Commutators of one-body operators and the Lie algebra gl(M)

Premises and conventions

Let |1⟩, …, |M⟩ be an orthonormal basis of a one-particle space of finite dimension M. The operator a†_p creates a particle in |p⟩, and a_p is its adjoint. Bosons and fermions are treated together by a sign ζ, with ζ = +1 for bosons and ζ = −1 for fermions. The premises are

(1) a_p a†_q = δ_pq + ζ a†_q a_p,
(2) a_p a_q = ζ a_q a_p and a†_p a†_q = ζ a†_q a†_p,
(3) a_p |vac⟩ = 0 for every p, with ⟨vac|vac⟩ = 1.

All operators act on finite linear combinations of occupation-number states. Creation and annihilation operators map this space into itself, so every product below is defined for both statistics.

The bracket [A, B] = AB − BA is the commutator for both statistics. To a complex M × M matrix f with elements f_pq = ⟨p|f|q⟩ belongs the one-body operator

(4) F = Σ_pq f_pq a†_p a_q.

G denotes the operator built in the same way from a matrix g. The Lie algebra gl(M) is the set of complex M × M matrices with the bracket [f, g] = fg − gf.

Step 1: a bilinear with a creation operator

Premise (1) moves a_q to the right of a†_r:

a†_p a_q a†_r = δ_qr a†_p + ζ a†_p a†_r a_q.

By premise (2), a†_p a†_r = ζ a†_r a†_p. The last term is therefore ζ² a†_r a†_p a_q, and ζ² = 1 for both statistics. Subtracting a†_r a†_p a_q gives

(5) [a†_p a_q, a†_r] = δ_qr a†_p.

Step 2: a bilinear with an annihilation operator

Premise (1) gives

a_s a†_p a_q = δ_ps a_q + ζ a†_p a_s a_q.

By premise (2), a_s a_q = ζ a_q a_s, so the last term equals a†_p a_q a_s. Subtracting the whole expression from a†_p a_q a_s gives

(6) [a†_p a_q, a_s] = −δ_ps a_q.

The sign ζ has dropped out of both (5) and (6).

Step 3: two bilinears

For any three operators,

[A, BC] = ABC − BCA = (AB − BA)C + B(AC − CA) = [A, B]C + B[A, C].

Set A = a†_p a_q, B = a†_r and C = a_s, and insert (5) and (6):

(7) [a†_p a_q, a†_r a_s] = δ_qr a†_p a_s − δ_ps a†_r a_q.

Let E_pq be the matrix with a 1 in row p and column q and zeros elsewhere. Since E_pq E_rs = δ_qr E_ps, these matrices satisfy

[E_pq, E_rs] = δ_qr E_ps − δ_ps E_rq.

This is (7) with a†_p a_q in place of E_pq.

Step 4: general one-body operators

The commutator is linear in each argument, so (7) gives

[F, G] = Σ_pqrs f_pq g_rs (δ_qr a†_p a_s − δ_ps a†_r a_q)
= Σ_ps (Σ_q f_pq g_qs) a†_p a_s − Σ_rq (Σ_p g_rp f_pq) a†_r a_q.

The inner sums are the matrix elements (fg)_ps and (gf)_rq. Renaming the summation indices gives

(8) [F, G] = Σ_pq ([f, g])_pq a†_p a_q.

The commutator of two one-body operators is thus the one-body operator of the matrix commutator.

Step 5: action on creation and annihilation operators

Multiplying (5) and (6) by matrix elements and summing gives

(9) [F, a†_q] = Σ_p f_pq a†_p,
(10) [F, a_q] = −Σ_p f_qp a_p.

In (9) the coefficients form column q of f. They are the coefficients in f|q⟩ = Σ_p f_pq |p⟩, so a†_q transforms like the one-particle state that it creates.

Step 6: the map is one-to-one

By (3) and (4), F|vac⟩ = 0. With (9) this gives

F a†_q |vac⟩ = [F, a†_q] |vac⟩ = Σ_p f_pq a†_p |vac⟩.

Projection on a†_p |vac⟩ yields ⟨vac| a_p F a†_q |vac⟩ = f_pq. If F = 0, then every f_pq vanishes. The linear map f → F is therefore one-to-one, and by (8) it preserves the bracket. The operators F form a Lie algebra isomorphic to gl(M), with the M² bilinears a†_p a_q as a basis.

Step 7: products and commutators compared

Normal ordering with (1) and (2) gives

a†_p a_q a†_r a_s = δ_qr a†_p a_s + a†_p a†_r a_s a_q,

because ζ a_q a_s = a_s a_q. Hence

(11) FG = Σ_ps (fg)_ps a†_p a_s + Σ_pqrs f_pq g_rs a†_p a†_r a_s a_q.

The product contains a two-body term. Exchange f and g in that term, then rename p ↔ r and q ↔ s. The operator string becomes a†_r a†_p a_q a_s, which equals a†_p a†_r a_s a_q because two factors ζ appear. The two-body term is symmetric in f and g and cancels in FG − GF. This recovers (8) by a second route.

Step 8: total orbital and spin angular momentum

Take electrons in a complete shell of orbital quantum number l, with spin orbitals |mσ⟩, where m = −l, …, l and σ = ↑, ↓. The dimension is M = 2(2l + 1). The one-particle matrices l_i and s_i obey

[l_x, l_y] = iħ l_z and [s_x, s_y] = iħ s_z, with cyclic permutations.

The matrices l_i act on m and the matrices s_j on σ, so [l_i, s_j] = 0. Let L_i and S_i be the corresponding operators (4). Equation (8) gives at once

(12) [L_x, L_y] = iħ L_z, [S_x, S_y] = iħ S_z, [L_i, S_j] = 0,

again with cyclic permutations. These relations hold for every number of electrons in the shell. With L_± = L_x ± iL_y they imply

(13) [L_z, L_±] = ±ħ L_±, [L_+, L_−] = 2ħ L_z.

For a d shell, l = 2. In the Condon–Shortley phase convention,

l_+ |m⟩ = ħ √c_m |m + 1⟩, with c_m = 6 − m(m + 1),

and therefore

L_+ = ħ Σ_σ (2 a†_2σ a_1σ + √6 a†_1σ a_0σ + √6 a†_0σ a_−1σ + 2 a†_−1σ a_−2σ).

L_− is the adjoint of L_+, and L_z = ħ Σ_mσ m a†_mσ a_mσ. The second relation in (13) can be checked on the diagonal: the element of [l_+, l_−] at m is ħ²(c_{m−1} − c_m) = ħ²[m(m + 1) − m(m − 1)] = 2mħ².

Numerical illustration: one electron in a model d shell

Consider a fictitious d shell without spin–orbit coupling that holds one electron, in a magnetic field B along z. The spin Zeeman term is also left out of the model. The assumed Hamiltonian consists of a common orbital energy ε and the orbital Zeeman term,

H = ε N + ω L_z, with ω = μ_B B/ħ and N = Σ_mσ a†_mσ a_mσ.

The matrix of N is the unit matrix, so (8) gives [N, L_+] = 0. With (13),

[H, L_+] = ħω L_+.

The Heisenberg equation dL_+(t)/dt = (i/ħ)[H, L_+](t) = iω L_+(t) has the solution L_+(t) = e^{iωt} L_+.

Prepare the electron at t = 0 in the state

|ψ⟩ = (a†_1↑ + a†_0↑)|vac⟩/√2.

Equation (9) gives [L_+, a†_1↑] = 2ħ a†_2↑ and [L_+, a†_0↑] = √6 ħ a†_1↑. Since L_+|vac⟩ = 0,

L_+|ψ⟩ = ħ(2 a†_2↑ + √6 a†_1↑)|vac⟩/√2, so ⟨ψ|L_+|ψ⟩ = (√6/2)ħ.

This value is real. Separating the real and imaginary parts of ⟨L_+(t)⟩ = (√6/2)ħ e^{iωt} gives

⟨L_x(t)⟩ = (√6/2)ħ cos ωt, ⟨L_y(t)⟩ = (√6/2)ħ sin ωt.

For B = 0.05 T the model gives:

Energy step ħω: 0.00289 meV
Angular frequency ω: 4.40 rad/ns
Precession period 2π/ω: 1.43 ns

At t = 0.2 ns the phase ωt is 0.879 rad, and

⟨L_x⟩ = 0.781 ħ, ⟨L_y⟩ = 0.943 ħ.

The z component is constant because [H, L_z] = 0. Its value is ⟨L_z⟩ = (1 + 0)ħ/2 = ħ/2. The same state checks the remaining commutator: ⟨L_+L_−⟩ = (6 + 6)ħ²/2 = 6ħ² and ⟨L_−L_+⟩ = (4 + 6)ħ²/2 = 5ħ². Their difference is ħ² = 2ħ⟨L_z⟩, as (13) requires.

⟨L_y⟩ follows ⟨L_x⟩ with a delay of a quarter period, while ⟨L_z⟩ stays at ħ/2. The plot shows the three components against time for the initial state |ψ⟩ at B = 0.05 T, with a vertical line at the end of the first period, t = 1.43 ns.

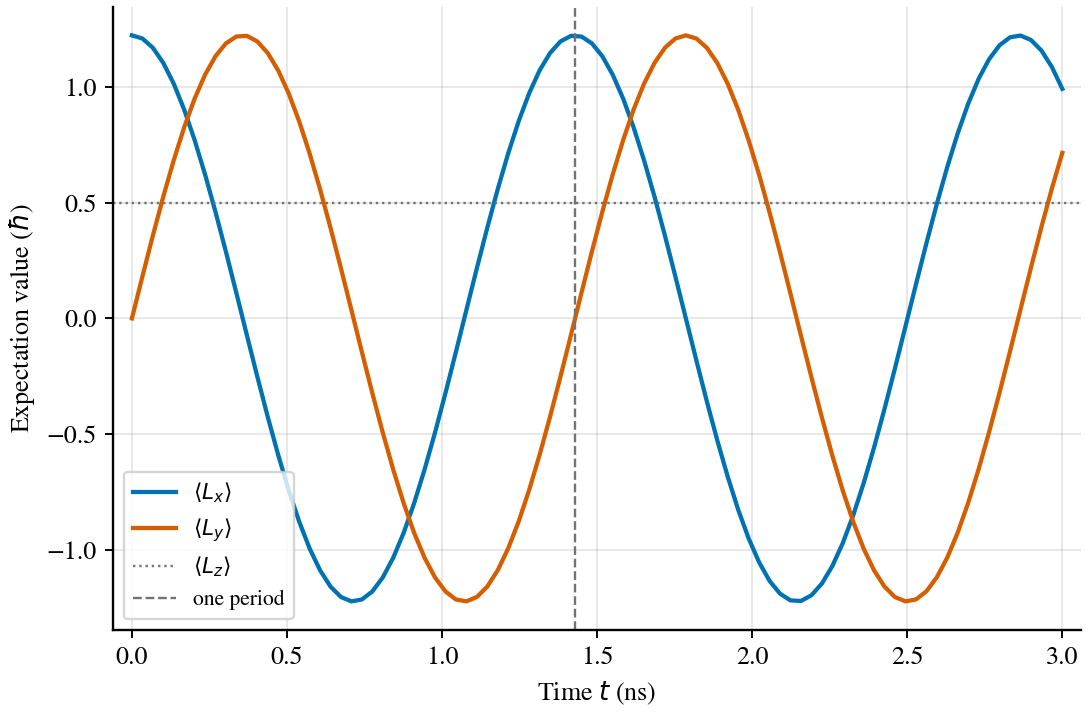

